# Does recirculated air change the purge time?

**Question.** An NF₃ leak in our subfab bay has been shut off, and I need the clearance time. The bay holds 720 m³ of air. The total supply flow is 2 m³/s, of which 80 percent is recirculated. The room is at 100 ppm, the target is 10 ppm, and the make-up air carries 1 ppm. With an assumed mixing factor $K$ = 3, I used

$$t=\frac{KV}{Q}\ln\frac{C_0-C_s}{C_t-C_s}$$

and put the make-up value in for $C_s$. That gives 43.2 minutes. Is this right when most of the supply is return air?

**Answer.** No. The formula assumes a constant supply concentration, but yours falls along with the room concentration. In the model below, the clearance time is 101 minutes.

**Where the assumption enters**

Take a constant flow $Q$, equal inflow and outflow, and no remaining source. Let a share $1/K$ of the supply mix with the room air, while the rest passes straight to the return grille. The room concentration $C$ then obeys

$$V\frac{dC}{dt}=-\frac{Q}{K}\,(C-C_s).$$

Integrating $dC/(C-C_s)$ to a logarithm of $C-C_s$ uses a constant $C_s$.

**The first correction**

Let $r$ be the recirculated fraction and $C_f$ the constant make-up concentration. Assume that the return loop removes no NF₃ and has no delay or storage. The return air is a blend of room air and bypassed supply, so

$$C_s=r\left[\frac{C}{K}+\left(1-\frac1K\right)C_s\right]+(1-r)\,C_f.$$

At $r=0$ this gives $C_s=C_f$. Putting that value into the bracket gives, to first order in $r$,

$$C_s\approx C_f+\frac rK\,(C-C_f),\qquad C-C_s\approx\left(1-\frac rK\right)(C-C_f).$$

The clearing rate drops by the factor $1-r/K$. To first order, the time therefore grows by the factor $1+r/K$:

$$t\approx\frac VQ\,(K+r)\,\ln\frac{C_0-C_f}{C_t-C_f}.$$

For your bay, the first correction adds 11.5 minutes.

**Why you need all the orders**

Your $r$ is 0.8, so higher powers matter. The blend equation is linear in $C_s$, and solving it without expansion gives

$$C-C_s=\frac{1-r}{1-r+r/K}\,(C-C_f).$$

Inserting this into the room balance and integrating from $C_0$ to $C_t$ yields

$$t=\frac VQ\left(K+\frac r{1-r}\right)\ln\frac{C_0-C_f}{C_t-C_f},\qquad C_0>C_t>C_f,\quad 0\le r<1.$$

Since $r/(1-r)=r+r^2+r^3+\dots$, the first correction is a fraction $1-r$ of the full one. Here is the result for your bay:

| Treatment of the supply | Added time (min) | Total time (min) |
|---|---:|---:|
| Constant, $C_s=C_f$ | 0 | 43.2 |
| First order in $r$ | 11.5 | 54.7 |
| All orders in $r$ | 57.5 | 101 |

The full time is 2.33 times your estimate. Recirculation adds $r/(1-r)$ to $K$; it does not multiply $K$ by $1/(1-r)$, because bypassed supply air dilutes the return stream.

The recirculated fraction $r$ is varied in the plot of clearance time, with $V$ = 720 m³, $Q$ = 2 m³/s, $K$ = 3, $C_0$ = 100 ppm, $C_t$ = 10 ppm and $C_f$ = 1 ppm held fixed. All three treatments agree at $r=0$, and the first-order line stays close to the full curve while $r$ is small. The full curve then steepens, and at your $r$ = 0.8 it lies 46.0 minutes above the first-order line.

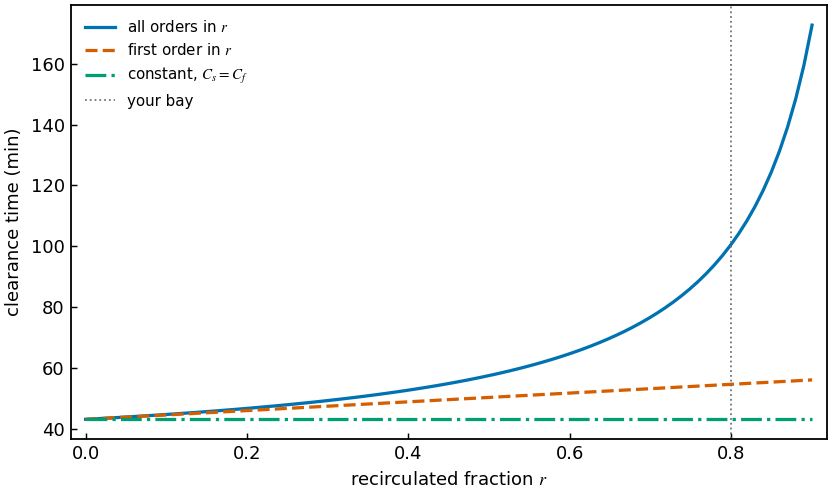

**Don't freeze a supply reading either**

At the start, the model's supply air carries 57.6 ppm, which is above your target. Used as a constant $C_s$, that value makes the logarithm's argument negative, so the original formula gives no clearance time. With the supply coupled to the room, the time diverges as $C_t$ approaches $C_f$, the make-up concentration.